**1. Second-order error**

A linear sensor of quantum efficiency η is lit through a monochromator set to wavelength λ. At offset u the passband is T(u) = (1 − |u|/D)/D for |u| ≤ D and zero outside, so D is its full width at half maximum. The source has spectral photon flux g > 0. Write ⟨f⟩ = ∫T(u)f(λ + u) du. Dividing the electron rate by the known total photon rate gives the measured efficiency

ηₘ = ⟨gη⟩/⟨g⟩.

Odd moments vanish and ⟨u²⟩ = D²/6. For functions four times continuously differentiable across the passband, ⟨f⟩ = f + D²f″/12 + O(D⁴), with derivatives taken at λ. In the ratio g″ cancels:

ηₘ − η = D²[η″/12 + η′g′/(6g)] + O(D⁴). (1)

**2. Dimensional analysis**

The relative error ε = ηₘ/η − 1 is unchanged by rescaling g or η. Three dimensionless groups remain at second order:

a = −Dη′/η, b = Dg′/g, κ = D²η″/η,

ε ≈ κ/12 − ab/6.

Both terms scale as D². They cross over at |b| = |κ/(2a)| and cancel at b = κ/(2a).

**3. Exponential spectra**

Take η ∝ exp(−au/D) with a > 0, and g ∝ exp(bu/D). Integration gives

1 + ε = S(b − a)/S(b), where S(z) = ⟨exp(zu/D)⟩ = 2(cosh z − 1)/z².

Define Λ(z) = d(ln S)/dz = coth(z/2) − 2/z. Expanding yields these regimes:

- Both small: ln(1 + ε) ≈ (a² − 2ab)/12 − [(b − a)⁴ − b⁴]/(2·6!).
- Small a, fixed b: ε ≈ −aΛ(b).
- Small b, fixed a: 1 + ε ≈ S(a)[1 − bΛ(a)].
- Large a, b = 0: 1 + ε ≈ exp(a)[1 − 2 exp(−a)]/a².
- b → ±∞, fixed a: 1 + ε ≈ exp(∓a)(1 + 2a/b), so the reading tends to η(λ ± D).

For b = 0, the crossover from quadratic to exponential growth, defined by ε = 1, lies at a = 2.98.

**4. Absorption threshold**

Assume a model indirect edge without phonon energies: η ∝ (hc/λ − Eg)² above the gap Eg, and zero below. With λg = hc/Eg and x = λg − λ > 0, this is η ∝ x²/λ², so

a = 2D(1/x + 1/λ), κ = D²[2/x² + 8/(xλ) + 6/λ²].

For |x|, D ≪ λg, write η = Ax₊², where A is constant and x₊ = max(x, 0). Take constant g and r = x/D. Two integrations by parts give

ηₘ = (AD²/12)[(r + 1)₊⁴ − 2r₊⁴ + (r − 1)₊⁴].

- For r ≥ 1, ε = 1/(6r²), which is (1) with no remainder.
- For −1 < r < 1 the passband contains the threshold and the smoothness premise fails; ε reaches 1 at r = 0.394.
- For 0 < r ≪ 1, ηₘ ≈ (AD²/12)(1 + 4r), so ε diverges as 1/(12r²).
- For −1 < r < 0, ηₘ = AD²(1 + r)⁴/12 although η = 0.

The exact error leaves the second-order line 1/(6r²) only gradually once the passband contains the threshold, and is still close to it at r = 0.394, where ε = 1. The curves, drawn for η = Ax₊² and constant g, coincide for r ≥ 1. As r → 0 the exact error approaches 1/(12r²), so (1) overestimates it by at most a factor of 2.

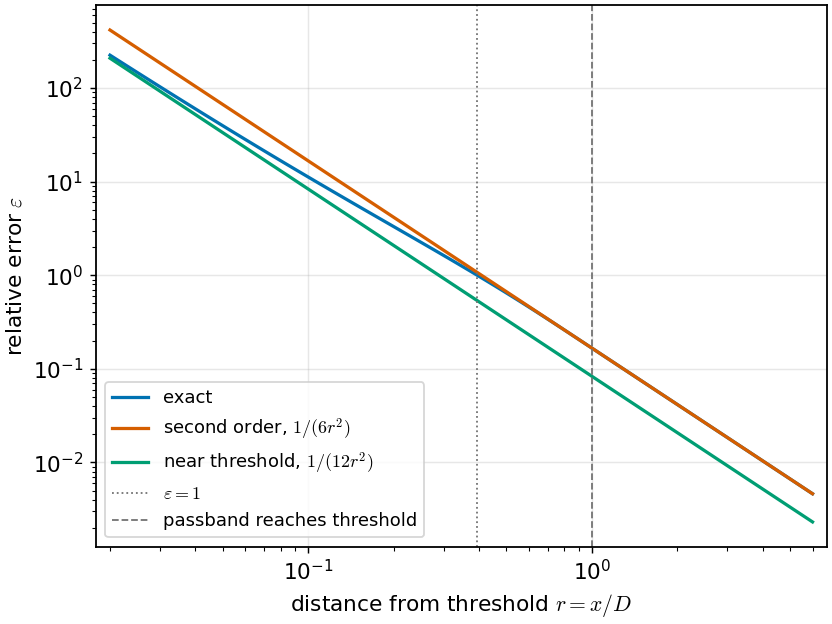

**5. Silicon edge**

Take λ = 1050 nm, D = 10 nm and the compiled gap 1.12 eV (300 K; Wing 2021). Assume g ∝ exp(λ/L) with L = 500 nm. Then λg = 1107 nm and r = 5.70, so the passband clears the threshold.

The model gives a = 0.370, b = 0.0200 and κ = 0.0755. The curvature term is 0.629 % and the source term −0.123 %. Their sum is **ε = 0.506 %**; direct integration gives 0.506 %.

The two terms cancel for L = 98.0 nm. With the assumed source, D² scaling brings the error down to 0.1 % at D = 4.45 nm.